\section*{Reservoir and sink effect of a current-free stub}

A metal line often extends a little beyond the via that feeds it. The extension carries no current, yet it exchanges atoms with the line. If it sits at the cathode, it acts as a reservoir and raises the product of current density and length at which a void nucleates. If it sits at the anode, it acts as a sink and lowers that product. Both factors follow from a force balance and the conservation of atoms.

\subsection*{Premises and conventions}

\textbf{Geometry.} The active line has length $L$, uniform cross-section and volume $v$. The coordinate $x$ runs along the electron flow, from the cathode via at $x=0$ to the anode via at $x=L$. A stub of volume $v_c$ may be attached at the cathode and a stub of volume $v_a$ at the anode. Each stub joins the line at a point, and stress is continuous there. Stress varies only along the length of each segment.

\textbf{Atoms.} Vias, liners and stub ends block atoms, so the metal as a whole is closed. The temperature is uniform.

\textbf{Stress.} $\sigma$ is the hydrostatic stress, with tension positive. Before the current is switched on it has the uniform value $\sigma_0$. We use the change
\begin{equation}
s=\sigma-\sigma_0 .
\end{equation}
If $C$ is the number of atoms per volume and $C_0$ its initial value, the confined metal responds linearly:
\begin{equation}
s=-B\,\frac{C-C_0}{C_0},
\label{eq:modulus}
\end{equation}
with the same effective modulus $B>0$ in line and stubs. Removing atoms raises the stress.

\textbf{Driving forces.} The electron wind pushes each atom along the electron flow with the force $Ze\rho j$. Here $Z>0$ is the magnitude of the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j>0$ the magnitude of the current density. Stress changes the chemical potential of an atom by $-\Omega s$, where $\Omega$ is the atomic volume. In a stub $j=0$.

\textbf{Failure criterion.} A void nucleates where $\sigma$ first reaches a threshold $\sigma_{\mathrm{crit}}>\sigma_0$, which is the same everywhere in the metal. The available stress rise is
\begin{equation}
\Delta\sigma=\sigma_{\mathrm{crit}}-\sigma_0 .
\end{equation}

\subsection*{Step 1: the steady stress profile}

With diffusivity $D$ and thermal energy $kT$, the atomic flux in the line is mobility times concentration times total force. To lowest order in $s/B$, the concentration in the prefactor is $C_0$:
\begin{equation}
J=\frac{DC_0}{kT}\left(Ze\rho j+\Omega\frac{\partial s}{\partial x}\right).
\label{eq:flux}
\end{equation}
In a stub the first term is absent.

In a steady state the number of atoms in every slice is constant, so the atomic current is the same at all points of a segment. At the closed end of a stub it is zero, hence it is zero throughout that stub. The line therefore receives no atoms from a stub, and it receives none through a via. Its own flux is zero as well.

Setting the bracket in \eqref{eq:flux} to zero gives
\begin{equation}
\frac{ds}{dx}=-G,\qquad G=\frac{Ze\rho j}{\Omega}
\label{eq:G}
\end{equation}
in the line, and $ds/dx=0$ in the stubs. If $s_c$ denotes the stress change at the cathode, then
\begin{equation}
s(x)=s_c-Gx \quad\text{in the line},
\label{eq:profile}
\end{equation}
\begin{equation}
s=s_c \ \text{in the cathode stub},\qquad s=s_c-GL \ \text{in the anode stub}.
\label{eq:stubs}
\end{equation}
The current fixes the stress difference $GL$ between the vias. It doesn't fix the level of the profile, and this is where the stubs enter.

\subsection*{Step 2: conservation of atoms fixes the level}

The metal is closed, so the integral of $C-C_0$ over its whole volume is zero. By \eqref{eq:modulus} the same holds for $s$:
\begin{equation}
\int s\,dV=0 .
\label{eq:conservation}
\end{equation}
The mean of the linear profile \eqref{eq:profile} is $s_c-GL/2$. Together with \eqref{eq:stubs}, equation \eqref{eq:conservation} becomes
\begin{equation}
v_c\,s_c+v\left(s_c-\frac{GL}{2}\right)+v_a\,(s_c-GL)=0 .
\end{equation}
Collecting the terms in $s_c$,
\begin{equation}
(v+v_c+v_a)\,s_c=GL\left(\frac{v}{2}+v_a\right),
\end{equation}
and therefore
\begin{equation}
s_c=\frac{GL}{2}\;\frac{v+2v_a}{v+v_c+v_a}.
\label{eq:sc}
\end{equation}
This is the largest value of $s$ in the steady state, because $s$ falls along the line and is constant in each stub.

\subsection*{Step 3: the critical product}

The steady state reaches the threshold when $s_c=\Delta\sigma$. Inserting $G$ from \eqref{eq:G} into \eqref{eq:sc} and solving for $jL$ gives
\begin{equation}
(jL)_{\mathrm{crit}}=\frac{2\Omega\,\Delta\sigma}{Ze\rho}\;\frac{v+v_c+v_a}{v+2v_a}.
\label{eq:general}
\end{equation}
Without stubs the second fraction is 1, and the reference value is
\begin{equation}
(jL)_0=\frac{2\Omega\,\Delta\sigma}{Ze\rho}.
\label{eq:ref}
\end{equation}

\textbf{Stub at the cathode.} With $v_c=v_r$ and $v_a=0$,
\begin{equation}
\frac{(jL)_{\mathrm{crit}}}{(jL)_0}=1+\frac{v_r}{v}.
\label{eq:reservoir}
\end{equation}
The stress in the stub has risen by $s_c$, so by \eqref{eq:modulus} it has given up $C_0s_cv_r/B$ atoms. The line has received them, which lowers its mean stress and with it the peak at the cathode.

\textbf{Stub at the anode.} With $v_c=0$ and $v_a=v_r$,
\begin{equation}
\frac{(jL)_{\mathrm{crit}}}{(jL)_0}=\frac{v+v_r}{v+2v_r}.
\label{eq:sink}
\end{equation}
The stress in the stub has fallen, and the stub has taken up atoms from the line. The mean stress of the line rises, and so does the peak at the cathode. For $v_r\gg v$ the factor tends to $1/2$. The reason can be read from the stress at the anode,
\begin{equation}
s_c-GL=-\frac{GL}{2}\;\frac{v}{v+v_r},
\end{equation}
which tends to zero. A large sink holds the anode at its initial stress, and the full difference $GL$ appears as a stress rise at the cathode instead of half of it.

\textbf{Reversing the current.} A given stub changes from reservoir to sink when the current is reversed. Dividing \eqref{eq:reservoir} by \eqref{eq:sink} gives the ratio of the two critical products:
\begin{equation}
\frac{(jL)_{\text{stub at cathode}}}{(jL)_{\text{stub at anode}}}=1+\frac{2v_r}{v}.
\label{eq:reverse}
\end{equation}

\textbf{Equal stubs at both ends.} With $v_c=v_a=v_r$ the second fraction in \eqref{eq:general} is $(v+2v_r)/(v+2v_r)=1$. In the steady state the reservoir and the sink cancel.

The steady-state critical product, divided by its stub-free value $(jL)_0$, is plotted against the volume ratio $v_r/v$, which alone determines it in each of the three configurations. A stub at the cathode raises it linearly without bound, whereas a stub at the anode lowers it ever more slowly towards the limit 1/2.

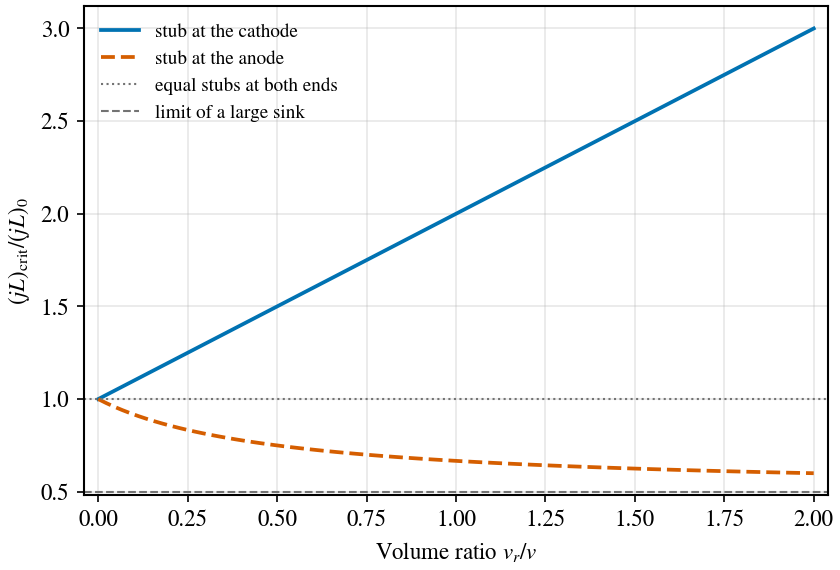

\subsection*{Step 4: does the stress overshoot on the way?}

A void nucleates as soon as the threshold is reached, even if the stress would later relax. The steady criterion is the nucleation criterion if the cathode stress climbs to its final value without exceeding it. We now examine this for one stub of length $l_r$ with the same cross-section as the line, so that $v_r/v=l_r/L$, and for uniform $D$.

\textbf{Equation of motion.} Atom conservation reads $\partial C/\partial t=-\partial J/\partial x$. Let $y$ run from 0 to $\Lambda=L+l_r$ over the whole metal in the direction of the electron flow, with the cathode via at $y_c$ and the anode via at $y_a$. Equations \eqref{eq:modulus} and \eqref{eq:flux} then give
\begin{equation}
\frac{\partial s}{\partial t}=\kappa\frac{\partial^2 s}{\partial y^2}
+\kappa G\left[\delta(y-y_c)-\delta(y-y_a)\right],
\qquad \kappa=\frac{DB\Omega}{kT}.
\label{eq:korhonen}
\end{equation}
The wind term $G$ switches on at the cathode and off at the anode, and its derivative yields the two delta functions. The ends are reflecting, and a delta function at an end counts with its full weight.

\textbf{Solution at the cathode.} The response to a unit source at $y'$ between reflecting ends is
\begin{equation}
K(y,y',t)=\frac1\Lambda+\frac2\Lambda\sum_{n=1}^{\infty}
\cos\frac{n\pi y}{\Lambda}\cos\frac{n\pi y'}{\Lambda}\,
e^{-n^2\pi^2\kappa t/\Lambda^2}.
\label{eq:kernel}
\end{equation}
Since $s=0$ at $t=0$ and the sources are constant in time,
\begin{equation}
\frac{ds_c}{dt}=\kappa G\left[K(y_c,y_c,t)-K(y_c,y_a,t)\right].
\label{eq:rate}
\end{equation}

\textbf{Sign of the rate.} The product of cosines is half the sum of the cosines of difference and sum. Hence $K(y,y',t)=\theta(y-y')+\theta(y+y')$ with
\begin{equation}
\theta(z)=\frac{1}{2\Lambda}\left[1+2\sum_{n=1}^{\infty}q^{n^2}\cos\frac{n\pi z}{\Lambda}\right],
\qquad q=e^{-\pi^2\kappa t/\Lambda^2}.
\end{equation}
Jacobi's triple product, valid for $0<q<1$, turns the bracket into
\begin{equation}
\prod_{m=1}^{\infty}\left(1-q^{2m}\right)
\left(1+2q^{2m-1}\cos\frac{\pi z}{\Lambda}+q^{4m-2}\right).
\label{eq:triple}
\end{equation}
Every factor is positive, and each factor containing $z$ decreases as $z$ goes from 0 to $\Lambda$. So $\theta$ decreases on this interval. It is also even and has period $2\Lambda$.

For a cathode stub, $y_c=l_r$ and $y_a=\Lambda$. Because $\Lambda-l_r=L$ and $\Lambda+l_r=2\Lambda-L$,
\begin{equation}
\frac{ds_c}{dt}=\kappa G\left[\theta(0)+\theta(2l_r)-2\theta(L)\right].
\label{eq:cathrate}
\end{equation}
If $l_r\le L/2$, then $2l_r\le L$ and the bracket is positive.

For an anode stub, $y_c=0$ and $y_a=L$, so
\begin{equation}
\frac{ds_c}{dt}=2\kappa G\left[\theta(0)-\theta(L)\right]>0
\end{equation}
for any stub length.

\textbf{Final value.} Integrating \eqref{eq:rate} over all times with \eqref{eq:kernel} gives
\begin{equation}
s_c(\infty)=\frac{2G\Lambda}{\pi^2}\sum_{n=1}^{\infty}\frac{1}{n^2}
\cos\frac{n\pi y_c}{\Lambda}
\left(\cos\frac{n\pi y_c}{\Lambda}-\cos\frac{n\pi y_a}{\Lambda}\right).
\label{eq:series}
\end{equation}
For $0\le\varphi\le2\pi$ the Fourier series $\sum_{n\ge1} n^{-2}\cos n\varphi=\pi^2/6-\pi\varphi/2+\varphi^2/4$ sums this to
\begin{equation}
s_c(\infty)=\frac{GL^2}{2\Lambda}\ \text{(cathode stub)},\qquad
s_c(\infty)=\frac{GL(L+2l_r)}{2\Lambda}\ \text{(anode stub)}.
\end{equation}
Both agree with \eqref{eq:sc} when volumes are replaced by lengths.

\textbf{No higher peak elsewhere.} By the maximum principle for the diffusion equation, a positive maximum of $s$ over the metal and over all times up to $t$ can't lie at a source-free interior point unless $s$ was already constant up to that time, which the sources exclude. A reflecting stub end behaves as an interior point of the mirrored metal. At the anode via the sink either makes the slope jump upward by $G$ or, if the via is at the end of the metal, imposes the slope $-G$ there. Neither permits a maximum. The peak is therefore at the cathode via, where the stress rises steadily to $s_c(\infty)$.

It follows that a void nucleates after a finite time if $jL$ exceeds the critical product, and that none nucleates if $jL$ is below it. This is proved for equal cross-sections, with $l_r\le L/2$ for the reservoir and any $l_r$ for the sink.

\textbf{A long reservoir.} At late times the term $n=1$ in \eqref{eq:kernel} decays most slowly. For a cathode stub it contributes to \eqref{eq:rate}
\begin{equation}
\frac{2\kappa G}{\Lambda}\cos\frac{\pi l_r}{\Lambda}
\left(1+\cos\frac{\pi l_r}{\Lambda}\right)e^{-\pi^2\kappa t/\Lambda^2}.
\label{eq:late}
\end{equation}
This is negative for $l_r>\Lambda/2$, that is, for $l_r>L$. The cathode stress then approaches its final value from above. A void can nucleate during the overshoot, so for such a stub \eqref{eq:reservoir} describes the steady state but overstates the product that is safe from nucleation.

\subsection*{Numerical illustration: a line extending beyond its cathode via}

Consider a model copper line with an active length of 2000 nm that extends 100 nm beyond its cathode via, with unchanged width and thickness. The volume ratio is then the length ratio,
\begin{equation}
\frac{v_r}{v}=\frac{l_r}{L}=0.050.
\end{equation}
The stub is shorter than half the line, so the condition of Step 4 is met.

The material parameters are assumed: an atomic volume $\Omega$ of 0.012 nm$^3$, an effective charge number $Z$ of 1, a resistivity $\rho$ of 30 $\Omega_{\mathrm{el}}\,$nm (where $\Omega_{\mathrm{el}}$ stands for the unit ohm) and an available stress rise $\Delta\sigma$ of 40 MPa. Equation \eqref{eq:ref} gives a reference product of 2000 A/cm. Dividing by $L$ gives the critical current densities:

\begin{center}
\begin{tabular}{lcc}
Configuration & Factor & Critical $j$ (MA/cm$^2$) \\
\hline
No stub & 1 & 9.99 \\
Stub at the cathode & 1.05 & 10.5 \\
Stub at the anode (current reversed) & 0.955 & 9.53
\end{tabular}
\end{center}

Now let the line carry 10.2 MA/cm$^2$. By \eqref{eq:sc} the cathode stress change tends to 40.9 MPa without a stub, which exceeds the available 40 MPa, and a void nucleates. With the extension at the cathode it tends to 38.9 MPa, and no void nucleates. If the current is reversed, the same extension lies at the anode. The stress change at the new cathode tends to 42.8 MPa, and a void nucleates there. In this model the extension raises the critical current density by 5.0 percent in one direction and lowers it by 4.5 percent in the other.